## How many ring resonators does a given delay need?

I want to buffer an optical signal that is 25 GHz wide for 1 ns, using a chain of overcoupled all-pass rings on one bus waveguide. The rule I was given says that a delay $T$ over a bandwidth $B$ takes at least $TB$ rings. Why can't I use fewer rings with a higher quality factor? And is $TB$ rings enough?

---

## Answer

Plotted against frequency in hertz, the group delay of one overcoupled ring has area 1 per free spectral range (FSR), whatever its coupling and loss. Raising the quality factor through either of them leaves this area unchanged, as long as the ring stays overcoupled. The band can use no more than that, so $N\ge TB$. If the FSR of any ring exceeds $B$, the inequality is strict, and $N=TB$ is not enough.

### Premises and conventions

- Fields vary as $e^{+i\omega t'}$, where $t'$ is time and $\omega=2\pi\nu$. A pure delay $\tau$ multiplies the field by $e^{-i\omega\tau}$, so the group delay is $\tau_g=-\,d(\arg H)/d\omega$ for a transfer function $H$.
- Each ring is a single-mode loop joined to the bus by one lossless, reflectionless coupler. The coupler has real amplitude coefficients $t$ (straight through) and $\kappa$ (across), with $t^2+\kappa^2=1$.
- One round trip multiplies the field by $a\,e^{-i\phi}$, with $0<a\le1$. The coefficients $t$ and $a$ do not depend on frequency, and $d\phi/d\omega=\tau_R$ is constant. The FSR is therefore $F=1/\tau_R$ in hertz.
- Overcoupled means $0\le t<a$.
- $T$ is the ring delay averaged over the band. A flat delay $T$ is the case in which the delay equals its average at every frequency of the band. The delay of the bus itself is not counted.
- The band is one interval of width $B$, no wider than the FSR of any ring.

### Step 1: transfer function of one ring

Let the input amplitude be 1, the output $H$, and the amplitude just after the coupler inside the ring $d$. The coupler gives

$$H=t+i\kappa\,a e^{-i\phi}d,\qquad d=i\kappa+t\,a e^{-i\phi}d .$$

The second equation yields $d=i\kappa/(1-ta\,e^{-i\phi})$. Inserting this in the first and using $t^2+\kappa^2=1$,

$$H=\frac{t-a\,e^{-i\phi}}{1-ta\,e^{-i\phi}} .$$

Resonance lies at $\phi=0$ modulo $2\pi$.

### Step 2: group delay

Because $t<a$, factor the numerator as

$$t-a e^{-i\phi}=-a e^{-i\phi}\left(1-\frac ta e^{i\phi}\right).$$

Define $r_1=ta$ and $r_2=t/a$. Both are at least 0 and less than 1. For such an $r$, the number $1-re^{-i\phi}$ has a positive real part, so its argument is the continuous, $2\pi$-periodic function

$$\alpha_r(\phi)=\arctan\frac{r\sin\phi}{1-r\cos\phi}.$$

The complex conjugate $1-re^{i\phi}$ has argument $-\alpha_r$. Hence, along a continuous branch,

$$\arg H=\pi-\phi-\alpha_{r_1}(\phi)-\alpha_{r_2}(\phi).$$

Differentiation gives

$$\frac{d\alpha_r}{d\phi}=\frac{r\cos\phi-r^2}{1-2r\cos\phi+r^2}.$$

Split the 1 that comes from $-\phi$ into two halves and add one half to each derivative:

$$\frac12+\frac{d\alpha_r}{d\phi}=\frac12P_r(\phi),\qquad P_r(\phi)=\frac{1-r^2}{1-2r\cos\phi+r^2}.$$

Since $d\phi/d\omega=\tau_R$, the group delay is

$$\tau_g=\frac{\tau_R}{2}\left[P_{r_1}(\phi)+P_{r_2}(\phi)\right].$$

For $r<1$ the numerator of $P_r$ is positive, and its denominator is at least $(1-r)^2>0$. So $\tau_g>0$ at every frequency, with or without loss.

### Step 3: the sum rule

Over one FSR, $\phi$ grows by $2\pi$ while $\alpha_{r_1}$ and $\alpha_{r_2}$ return to their starting values. Thus $\arg H$ changes by $-2\pi$, and

$$\int_{\rm FSR}\tau_g\,d\nu=-\frac{1}{2\pi}\,\Delta(\arg H)=1 .$$

The result contains neither $t$, $a$ nor the ring length.

The plot below shows the group delay of one ring over one FSR for three values of $t$, with an assumed round-trip factor $a=$ 0.999. As $t$ grows, the delay rises at resonance and falls towards the edges of the FSR, while the area under each curve stays 1.

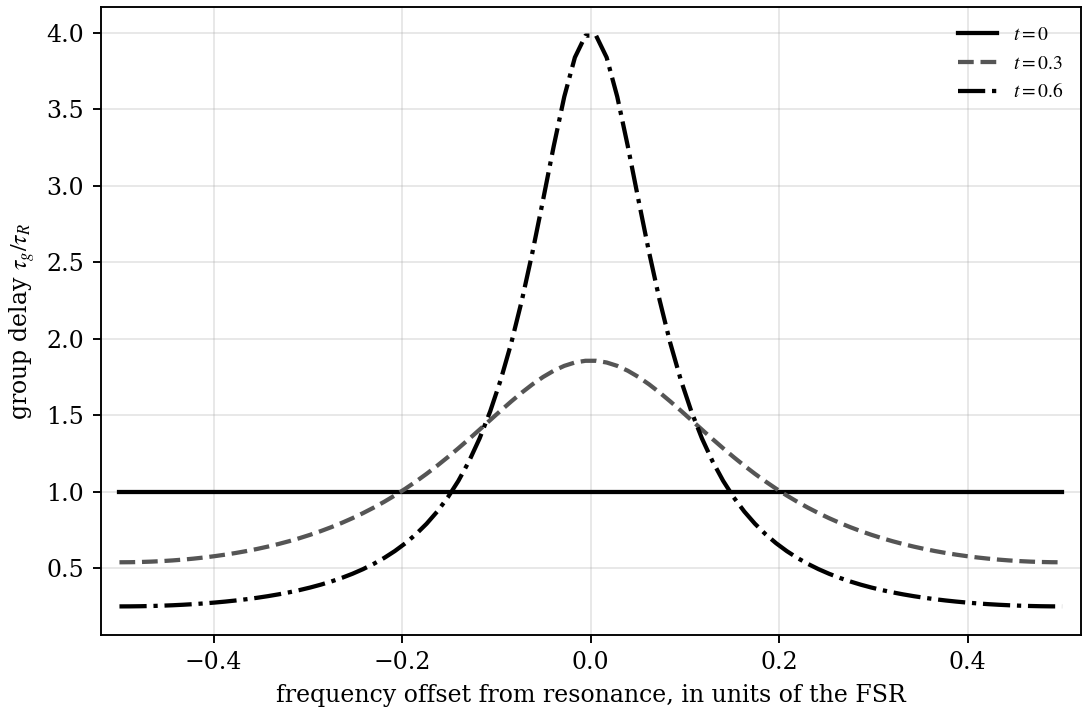

Overcoupling matters here. For $t>a$ the numerator is $t\,[1-(a/t)e^{-i\phi}]$, whose argument is periodic. The phase then has no net winding, and the area is 0.

### Step 4: from one ring to a chain

The transfer functions of reflectionless rings in series multiply, so their phases and group delays add. Let $A_j$ be the area under the delay of ring $j$ inside the band. By the definition of $T$,

$$TB=\int_{\rm band}\sum_{j=1}^{N}\tau_{g,j}\,d\nu=\sum_{j=1}^{N}A_j .$$

The delay is positive and has total area 1 over an FSR, so $A_j\le1$. Therefore

$$\boxed{N\ge TB}$$

Equality holds when $B$ equals the FSR of every ring. If some ring has $F_j>B$, positive delay area lies outside the band, so $A_j<1$ and $N>TB$. The rings may differ in length, coupling and loss.

### Step 5: how much area fits in the band

For $B<F$, let the resonance sit at the band centre. The band then covers $-w<\phi<w$ with $w=\pi B/F<\pi$. On this interval,

$$\frac{d}{d\phi}\left[2\arctan\left(\frac{1+r}{1-r}\tan\frac\phi2\right)\right]=P_r(\phi),$$

which follows from the half-angle form $1-2r\cos\phi+r^2=(1-r)^2\cos^2\frac\phi2+(1+r)^2\sin^2\frac\phi2$. With $d\nu=F\,d\phi/2\pi$ and $F\tau_R=1$, the area in the band is

$$A_0=\frac1\pi\sum_{k=1}^{2}\arctan\left(\frac{1+r_k}{1-r_k}\tan\frac{\pi B}{2F}\right).$$

Moving the resonance away from the centre does not help. If the band centre lies at phase $c$ from resonance, the derivative of the area with respect to $c$ is proportional to $\tau_g(c+w)-\tau_g(c-w)$. For $t>0$, $\tau_g$ increases with $\cos\phi$, and

$$\cos(c+w)-\cos(c-w)=-2\sin c\,\sin w<0\qquad(0<c<\pi).$$

The area therefore falls as $c$ grows from 0 to $\pi$, and by symmetry also for negative $c$. For $N$ identical rings, apart from their tuning, this sharpens the bound to $N\ge TB/A_0$.

For a lossless ring, $r_1=r_2=t$, and $A_0\to1$ as $t\to1$. The average delay can thus be reached with the smallest integer above $TB$.

### Numbers for your buffer

Your target is $T=$ 1 ns and $B=$ 25 GHz, so $TB=$ 25. Take a model ring with an assumed FSR of 100 GHz, which means $\tau_R=$ 10 ps. Since $F>B$, the bound is strict and **at least 26 rings** are needed.

*Lossless rings.* With $a=1$ and all resonances at the band centre, 26 rings give the required average when $A_0=TB/N$. Solving the formula for $t$ gives

$$\frac{1+t}{1-t}=\frac{\tan(\pi TB/2N)}{\tan(\pi B/2F)},$$

so $t=$ 0.951.

*Rings with loss.* Now assume $t=$ 0.9 and $a=$ 0.999:

| Quantity | Value |
|---|---|
| Largest in-band area per ring, $A_0$ | 0.920 |
| $TB/A_0$ | 27.2 |
| Smallest permitted number of rings | 28 |
| Average delay, all rings centred | 1.03 ns |
| Delay at band centre, all rings centred | 5.32 ns |
| Delay at band edge, all rings centred | 0.0990 ns |

The last two rows show that meeting the average does not make the delay flat. Flattening this chain requires detuning rings from the band centre, and by Step 5 each detuned ring contributes less than $A_0$. For these model rings, a flat 1 ns delay over 25 GHz therefore needs **at least 28 rings**, however their resonances are arranged.